# Debris level in a recycled slurry loop

## Statement

A polishing pad is fed with slurry at the volume flow $Q$ and adds debris to it at the mass rate $G$. A fraction $r$ of the outflow returns through a filter of removal efficiency $f$, and fresh slurry replaces the rest. For $r(1-f)<1$ the steady mass concentration of debris at the pad outlet is

$$c=\frac{G}{Q\,[1-r(1-f)]}. \tag{1}$$

Without a filter ($f=0$), and at fixed $G$ and $Q$, this becomes $G/[Q(1-r)]$ and diverges as $r\to1$. With $f>0$ it is at most $G/(Qf)$ for every $r$.

The result rests on the following premises.

1. Slurry runs from a supply tank to the pad and from the pad to a splitter. The splitter sends the flow $rQ$ through the filter to the tank and the flow $(1-r)Q$ to the drain, and both streams leave it at the concentration $c$.
2. Fresh slurry enters the tank at the flow $(1-r)Q$ and is free of debris. Abrasive supplied with it is not counted as debris.
3. The flows are constant. No liquid evaporates, no rinse water enters, and neither the formation nor the capture of debris changes a volume flow.
4. The filter retains the fraction $f$ of the debris mass that reaches it, independently of the concentration and of the load it already holds.
5. Debris leaves the loop through the filter or the drain. It does not settle, dissolve or accumulate on the pad.
6. The rate $G$ is positive, constant in time and independent of the debris concentration.

Both $r$ and $f$ lie between 0 and 1. The concentration at the pad inlet is written $c_{\rm in}$, and three abbreviations are used throughout:

$$c_0=\frac{G}{Q},\qquad s=r(1-f),\qquad M=\frac{1}{1-s}.$$

Here $c_0$ is the single-pass concentration, $s$ is the fraction of the outgoing debris that survives one circuit, and $M$ is the accumulation factor. Equation (1) then reads $c=Mc_0$.

Problems 1 to 6 prove the result and extend it. Problems 7 to 10 apply it to a model of silicon carbide polishing with permanganate slurry.

## Problem 1. The steady balance

Prove Eq. (1). Show that the steady inlet concentration is $(M-1)c_0$ and that the filter collects the share

$$\varphi=\frac{rf}{1-r+rf} \tag{2}$$

of the debris generated.

**Solution.** In a steady state the debris leaving the pad equals the debris entering it plus the debris generated on it:

$$Qc=Qc_{\rm in}+G,\qquad\text{or}\qquad c=c_{\rm in}+c_0. \tag{3}$$

Each passage over the pad therefore raises the concentration by $c_0$. With $r=0$ the inlet is clean and $c=c_0$.

The return line carries the debris flow $rQc$ to the filter, which passes the fraction $1-f$. The fresh slurry brings no debris, and the tank delivers the flow $Q$ to the pad. The steady balance of the tank is thus

$$Qc_{\rm in}=r(1-f)\,Qc,\qquad\text{or}\qquad c_{\rm in}=sc. \tag{4}$$

Substituting Eq. (4) into Eq. (3) gives $(1-s)c=c_0$. For $s<1$ this has the single solution $c=Mc_0$, which is Eq. (1). The inlet concentration follows from Eq. (3) as $c_{\rm in}=c-c_0=(M-1)c_0$.

Since $1-s=(1-r)+rf$, the same balance can be written

$$G=(1-r)\,Qc+rf\,Qc. \tag{5}$$

The first term is the debris sent to the drain, and the second is the debris retained by the filter. Dividing the second term by their sum gives Eq. (2). The denominator of Eq. (1) is accordingly the total flow that is cleared of debris: $(1-r)Q$ by replacement and $rfQ$ by filtration.

## Problem 2. Counting passes

Let each debris particle that leaves the pad return to it with probability $s<1$, independently of its history. Show that $M$ is the mean number of times a particle leaves the pad. Show also that the share of the outlet debris that has already returned at least $k$ times is $s^k$.

**Solution.** Count the pass on which a particle is formed as its first. The particle leaves the pad $n$ times in all if it returns $n-1$ times and is then drained or captured. The probability of this is

$$P_n=(1-s)\,s^{n-1},\qquad n=1,2,\dots$$

The geometric series $\sum_{n\ge0}s^n=1/(1-s)$ converges for $s<1$, and its derivative is $\sum_{n\ge1}ns^{n-1}=1/(1-s)^2$. The mean number of passes is therefore

$$\langle n\rangle=\sum_{n=1}^{\infty}nP_n=\frac{1-s}{(1-s)^2}=M.$$

Next sort the outlet debris by the number $j$ of returns it has made. Newly formed debris contributes $c_0$, and each return multiplies a contribution by $s$, so that

$$c=c_0\sum_{j=0}^{\infty}s^j=\frac{c_0}{1-s}.$$

This is a second derivation of Eq. (1). The terms with $j\ge k$ add up to $c_0s^k/(1-s)=s^kc$, which proves the stated share. In particular, the fraction $s$ of the outlet debris is recirculated and the fraction $1-s$ is new.

## Problem 3. Divergence, bounds and the filter specification

(a) Show that $M$ does not decrease with $r$ and does not increase with $f$. Show that it diverges as $r\to1$ without a filter, and that

$$M\le\frac{1}{1-r}\quad(r<1),\qquad M\le\frac1f\quad(f>0). \tag{6}$$

(b) The outlet concentration must not exceed a limit $c_*>c_0$. With $s_*=1-c_0/c_*$, show that the requirement can be written in either of the forms

$$f\ge1-\frac{s_*}{r}\quad(r>0),\qquad r\le\frac{s_*}{1-f}\quad(f<1). \tag{7}$$

**Solution.** (a) Differentiation of $M=1/[1-r(1-f)]$ gives

$$\frac{\partial M}{\partial r}=(1-f)M^2\ge0,\qquad \frac{\partial M}{\partial f}=-rM^2\le0. \tag{8}$$

The denominator of $M$ can be split into non-negative terms in two ways:

$$1-s=(1-r)+rf=f+(1-r)(1-f).$$

The first form is at least $1-r$ and the second is at least $f$, which proves Eq. (6). For $f=0$ the first bound is attained, so $M=1/(1-r)$ grows without limit as $r\to1$. For $f>0$ the second form tends to $f$ as $r\to1$, so $M$ tends to the finite value $1/f$. At $r=1$ and $f=0$ the right side of Eq. (5) vanishes while $G$ is positive, and no steady state exists.

By Eq. (8) the relative sensitivity of the debris level to the recycled fraction is $\partial\ln c/\partial r=(1-f)M$. Without a filter it equals $1/(1-r)$ and diverges together with the level itself.

(b) The condition $c_0/(1-s)\le c_*$ is equivalent to $1-s\ge c_0/c_*$, that is, to $r(1-f)\le s_*$. Solving for $f$ or for $r$ gives Eq. (7).

If $r\le s_*$, the limit is met without a filter. If $f\ge c_0/c_*$, it is met at every $r$, by the second bound of Eq. (6). A limit below $c_0$ cannot be met by any choice of $r$ and $f$, because $M\ge1$; it calls for a larger $Q$ or a smaller $G$.

## Problem 4. Approach to the steady state

Let the tank be well mixed and of constant volume $V$, and take the pad, the pipes and the filter to hold no liquid. The tank is clean when polishing starts at $t=0$. Show that for $s<1$

$$c(t)=c_0\left[1+(M-1)\left(1-e^{-t/\tau}\right)\right],\qquad \tau=\frac{MV}{Q}, \tag{9}$$

and that the concentration grows linearly in time for $s=1$.

**Solution.** A pad that holds no liquid stores no debris, so Eq. (3) applies at each instant. The well-mixed tank is at the concentration $c_{\rm in}$. It receives debris at the rate $sQc$ and delivers it at the rate $Qc_{\rm in}$, and hence

$$V\frac{dc_{\rm in}}{dt}=sQ\,(c_{\rm in}+c_0)-Qc_{\rm in}=sG-(1-s)\,Qc_{\rm in}. \tag{10}$$

For $s<1$ this linear equation has the stationary value $sc_0/(1-s)=(M-1)c_0$ and the relaxation time $\tau=V/[(1-s)Q]$. The solution with $c_{\rm in}(0)=0$ is

$$c_{\rm in}(t)=(M-1)\,c_0\left(1-e^{-t/\tau}\right),$$

and adding $c_0$ gives Eq. (9). A different initial concentration adds a term proportional to $e^{-t/\tau}$, so the steady state of Eq. (1) is reached from any starting value. From a clean start with $0<s<1$, the inlet attains nine tenths of its steady concentration at $t=\tau\ln10$.

The volume $V$ enters the relaxation time and is absent from the steady level. The factor $M$ enters both: it multiplies the single-pass level $c_0$ and the tank residence time $V/Q$.

For $s=1$, Eq. (10) reduces to $V\,dc_{\rm in}/dt=G$, so that

$$c(t)=c_0+\frac{Gt}{V}.$$

This is also the limit of Eq. (9) as $s\to1$ at fixed $t$. The divergence of Eq. (1) thus corresponds to a concentration that is finite at each finite time and rises without bound, because the tank keeps all the debris formed.

## Problem 5. Debris of several sizes

Divide the debris into size classes $j$. Class $j$ takes the share $w_j$ of $G$, with $\sum_jw_j=1$, and is filtered with the efficiency $f_j$. No mass passes between classes, and $0<r<1$. Write $M(f)$ for the accumulation factor at this $r$, and let $\bar f=\sum_jw_jf_j$. Show that

$$c=c_0\sum_jw_jM(f_j)\ \ge\ c_0M(\bar f). \tag{11}$$

Show also that Eq. (1) holds for the total concentration if $f$ is replaced by

$$f_{\rm eff}=\frac{\sum_jf_jc_j}{\sum_jc_j}, \tag{12}$$

where $c_j$ is the outlet concentration of class $j$, and that $f_{\rm eff}\le\bar f$.

**Solution.** Each class satisfies the premises separately, with the source $w_jG$. Hence $c_j=w_jc_0M(f_j)$, and the sum over classes is the equality in Eq. (11).

A second differentiation of Eq. (8) gives $\partial^2M/\partial f^2=2r^2M^3>0$. The function $M(f)$ is therefore convex and lies on or above its tangent at $\bar f$:

$$M(f_j)\ge M(\bar f)+M'(\bar f)\,(f_j-\bar f).$$

Multiply by $w_j$ and sum. The last term drops out by the definition of $\bar f$, and the inequality in Eq. (11) remains.

Equation (5) for class $j$ reads $w_jG=(1-r+rf_j)\,Qc_j$. Its sum over the classes is

$$G=(1-r+rf_{\rm eff})\,Qc,$$

which is Eq. (1) with $f_{\rm eff}$ in place of $f$. Thus $M(f_{\rm eff})=c/c_0\ge M(\bar f)$. Since $M$ decreases strictly with $f$ for $r>0$, it follows that $f_{\rm eff}\le\bar f$.

The efficiency that belongs in Eq. (1) is therefore the one weighted by the circulating debris, in which the poorly filtered classes are enriched. If a class of share $w>0$ passes the filter entirely, it alone contributes $wc_0/(1-r)$, and the divergence at $r\to1$ persists whatever the efficiency for the other classes.

## Problem 6. A source that depends on the oxidant

Let the wafer lose $\dot n$ moles of solid per unit time. Each mole consumes $\nu$ moles of a dissolved oxidant and yields the mass $Y$ of debris, so that $G=Y\dot n$. The oxidant passes the filter, is consumed by no other reaction, and has the molar concentration $a_{\rm f}$ in fresh slurry. Assume the first-order law $\dot n=Ka$, where $a$ is the oxidant concentration at the pad outlet and $K$ is a constant with the dimension of a volume flow.

With $D=\nu K/Q$ and $r<1$, show that in the steady state

$$a=a_{\rm f}\,\frac{1-r}{1-r+D}, \tag{13}$$

$$c=c_{\max}\,\frac{D}{1-r+D}\,\frac{1-r}{1-s},\qquad c_{\max}=\frac{Ya_{\rm f}}{\nu}. \tag{14}$$

Decide whether the unfiltered debris level diverges as $r\to1$.

**Solution.** Let $a_{\rm in}$ be the oxidant concentration at the pad inlet. The balances of the pad and of the tank are

$$Qa=Qa_{\rm in}-\nu\dot n,\qquad a_{\rm in}=ra+(1-r)a_{\rm f}.$$

Eliminating $a_{\rm in}$ gives

$$(1-r)\,Q\,(a_{\rm f}-a)=\nu\dot n. \tag{15}$$

The oxidant deficit $a_{\rm f}-a$ thus obeys Eq. (1) with $f=0$ and the source $\nu\dot n$. The rate law turns Eq. (15) into $(1-r)(a_{\rm f}-a)=Da$, whose solution is Eq. (13).

In the steady state $G=YKa=YDQa/\nu$ is constant and independent of the debris concentration, so Eq. (1) applies. Inserting this $G$ and Eq. (13) into it gives Eq. (14).

The second factor of Eq. (14) is the share of the supplied oxidant that reacts,

$$\eta=\frac{\nu\dot n}{(1-r)Qa_{\rm f}}=\frac{D}{1-r+D}.$$

This share is less than 1, and the third factor is at most 1 by Eq. (6). Hence $c<c_{\max}$, where $c_{\max}$ is the debris concentration that complete conversion of the fresh oxidant would produce.

At fixed $a_{\rm f}$ and $f=0$, the level $c=\eta c_{\max}$ tends to the finite value $c_{\max}$ as $r\to1$. The removal rate tends to zero in the same limit, by Eq. (13). To hold the removal rate instead, $a$ must be kept fixed, which requires

$$a_{\rm f}=a\left(1+\frac{D}{1-r}\right). \tag{16}$$

Then $G$ is fixed, and the unfiltered debris level and the required fresh concentration both diverge as $r\to1$.

## Problem 7. The debris source in silicon carbide polishing

A silicon carbide wafer of diameter $d=$ 150 mm is polished at the rate $v=$ 1.5 nm/s with a permanganate slurry flowing at $Q=$ 2 cm³/s. Treat the wafer as a model solid of composition SiC and assumed density $\rho=$ 3 g/cm³.

Assume that permanganate in acid solution converts all the removed solid to SiO₂ and CO₂ and is itself reduced to MnO₂. Assume further that SiO₂ and MnO₂ form the suspended debris, that CO₂ adds nothing to it, and that acid is replenished without adding volume. The numbers in this and the following problems are those of this model.

The atomic masses are 28.09 amu for Si, 12.01 amu for C, 16.00 amu for O and 54.94 amu for Mn. Find $\nu$, $Y$, $G$ and $c_0$.

**Solution.** The balances of silicon, carbon, manganese, charge and hydrogen fix the reaction in the form

$$\mathrm{SiC}+\nu\,\mathrm{MnO_4^-}+\nu\,\mathrm{H^+}\to\mathrm{SiO_2}+\mathrm{CO_2}+\nu\,\mathrm{MnO_2}+\tfrac{\nu}{2}\,\mathrm{H_2O}.$$

The oxygen balance is $4\nu=4+2\nu+\nu/2$, which gives $\nu=8/3$.

With $\mu$ denoting a molar mass, the debris formed per mole of SiC is

$$Y=\mu_{\rm SiO_2}+\tfrac83\,\mu_{\rm MnO_2}.$$

The atomic masses give $Y=$ 292 g/mol, against $\mu_{\rm SiC}=$ 40.1 g/mol. The debris therefore has 7.28 times the mass lost by the wafer. Manganese dioxide makes up 79.4 percent of it, so most of the debris mass comes from the oxidant.

The molar removal rate is

$$\dot n=\frac{\pi d^2}{4}\,\frac{\rho v}{\mu_{\rm SiC}},$$

which equals 1.98 × 10⁻⁶ mol/s. Hence $G=Y\dot n=$ 5.79 × 10⁻⁴ g/s, and the single-pass concentration is $c_0=$ 0.289 kg/m³.

## Problem 8. The loop at 95 percent recycling

The process of Problem 7 runs at the same removal rate with $r=$ 0.95 and a tank of volume $V=$ 5000 cm³. The outlet concentration is to stay at or below $c_*=$ 0.4 kg/m³.

(a) Find the steady concentrations and the relaxation time without a filter and with a model filter of assumed efficiency $f=$ 0.8.

(b) Find the least efficiency that meets the limit, and the greatest recycled fraction that meets it without a filter.

(c) Find how much the steady level rises in each case of (a) if $r$ drifts to 0.96.

(d) Find how long the filter takes, in the steady state, to collect an assumed capacity of $m_{\rm cap}=$ 50 g.

**Solution.** (a) Equations (1), (2), (4) and (9) give the following values.

| Quantity | Without filter | With filter |
|---|---|---|
| Surviving fraction $s$ | 0.95 | 0.190 |
| Accumulation factor $M$ | 20 | 1.23 |
| Outlet level $c$ (kg/m³) | 5.79 | 0.357 |
| Inlet level $c_{\rm in}$ (kg/m³) | 5.50 | 0.0679 |
| Share $\varphi$ collected by the filter | 0 | 0.938 |
| Relaxation time $\tau$ (s) | 50000 | 3090 |

The unfiltered loop exceeds the limit, and the filtered loop meets it. The filter lowers the outlet level and the relaxation time by the same factor, 16.2. By Problem 2 it also lowers the mean number of passes of a debris particle from 20 to 1.23.

(b) The limit corresponds to $s_*=1-c_0/c_*=$ 0.276. By Eq. (7) the least efficiency at $r=$ 0.95 is $1-s_*/r=$ 0.709. Without a filter the recycled fraction could be at most $s_*$, or 27.6 percent.

With the model filter, Eq. (6) bounds the outlet level by $c_0/f=$ 0.362 kg/m³. This is below $c_*$, so that filter meets the limit at every recycled fraction.

(c) The ratio of the new level to the old one is the ratio of the accumulation factors. The level rises by 25 percent without a filter and by 0.248 percent with it.

(d) The filter collects debris at the rate $\varphi G=$ 5.43 × 10⁻⁴ g/s. It reaches its capacity after $m_{\rm cap}/(\varphi G)=$ 9.20 × 10⁴ s, during which a thickness of 0.138 mm is polished away, summed over successive wafers.

## Problem 9. A fine fraction in the same loop

Keep the conditions of Problem 8, but divide the debris into two classes. A coarse class has the assumed share $w_1=$ 0.8 and the assumed filter efficiency $f_1=$ 0.95. A fine class takes the remaining share $w_2=1-w_1$ and has the assumed efficiency $f_2=$ 0.2. Decide whether the limit $c_*$ is met, and find the least $f_2$ that meets it.

**Solution.** The efficiency weighted by generation is $\bar f=$ 0.80, equal to that of the uniform filter in Problem 8. The accumulation factors of the two classes are $M(f_1)=$ 1.05 and $M(f_2)=$ 4.17.

Equation (11) gives $c/c_0=$ 1.67, so $c=$ 0.484 kg/m³. This exceeds the limit, although the uniform filter with the same mean efficiency meets it.

The unfiltered level crosses $c_*$ at $r=$ 0.276 and diverges as $r\to1$, whereas both filtered levels stay finite and only the uniform filter keeps below the limit at every $r$. The figure shows the outlet level against the recycled fraction at fixed $c_0=$ 0.289 kg/m³, without a filter, with the uniform efficiency $f=$ 0.8, and with the two classes of this problem. The gap between the two filtered curves widens with $r$, because the poorly filtered fine class is increasingly enriched in the loop.

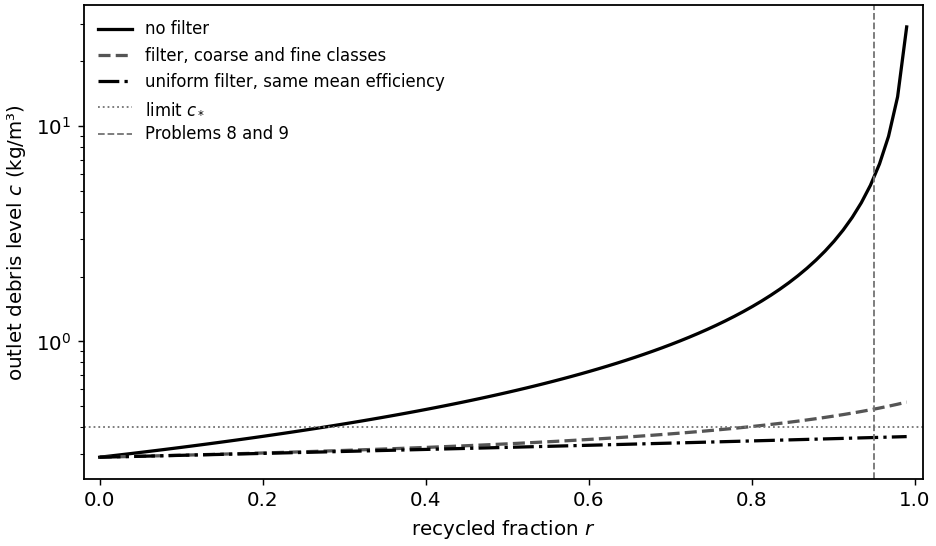

The fine class accounts for 20 percent of the debris generated and for 49.8 percent of the debris at the outlet. Equation (12) accordingly gives $f_{\rm eff}=$ 0.576, which is below the least efficiency 0.709 found in Problem 8.

To meet the limit with the coarse class unchanged, Eq. (11) requires

$$M(f_2)\le M_2^*=\frac{c_*/c_0-w_1M(f_1)}{w_2}.$$

The bound is $M_2^*=$ 2.71. Solving $1/[1-r(1-f_2)]\le M_2^*$ for the efficiency gives

$$f_2\ge1-\frac{1-1/M_2^*}{r},$$

so the fine class must be filtered with an efficiency of at least 0.336.

## Problem 10. Permanganate supply at 95 percent recycling

Apply the first-order law of Problem 6 to the process of Problem 7, and assume that the removal rate $v$ is obtained at an outlet permanganate concentration $a_{\rm ref}=$ 100 mol/m³. The filter, where present, is the uniform one of Problem 8.

(a) Find the fresh concentration that gives this rate without recycling.

(b) Find the removal rate and the debris level if that same fresh slurry is used at $r=$ 0.95.

(c) Find the fresh concentration that restores the rate at this $r$, and the resulting savings of slurry and of permanganate.

**Solution.** (a) The rate constant is $K=\dot n/a_{\rm ref}$, so $D=\nu\dot n/(Qa_{\rm ref})=$ 0.0264. Equation (16) with $r=0$ gives $a_{\rm f}=a_{\rm ref}(1+D)=$ 103 mol/m³. The share of the supplied permanganate that reacts is $\eta=$ 2.58 percent.

(b) With this $a_{\rm f}$ and $r=$ 0.95, Eq. (13) gives $a=$ 67.1 mol/m³. The removal rate and $G$ are proportional to $a$ and fall to 67.1 percent of their values in Problem 7. The wafer is then polished at 1.01 nm/s.

Equation (14) gives an outlet debris level of 3.89 kg/m³ without a filter and 0.240 kg/m³ with it. The unfiltered level lies below the ceiling $c_{\max}=$ 11.2 kg/m³ and still exceeds the limit $c_*$.

(c) Equation (16) with $a=a_{\rm ref}$ requires $a_{\rm f}=$ 153 mol/m³, and the share that reacts rises to $\eta=$ 34.6 percent. The flow of fresh slurry falls from $Q$ to $(1-r)Q=$ 0.100 cm³/s, a saving by the factor 20.

The permanganate supply is $(1-r)Qa_{\rm f}=Qa_{\rm ref}(1-r+D)$. It falls by the factor $(1+D)/(1-r+D)=$ 13.4. This is smaller than the saving of slurry because the consumed part, $Qa_{\rm ref}D=\nu\dot n$, does not depend on $r$.

With the removal rate restored, $G$ returns to its value in Problem 7. By Eq. (1) the model silicon carbide loop at 95 percent recycling then carries 5.79 kg/m³ of debris at the pad outlet without a filter, and 0.357 kg/m³ with a filter of efficiency 0.8.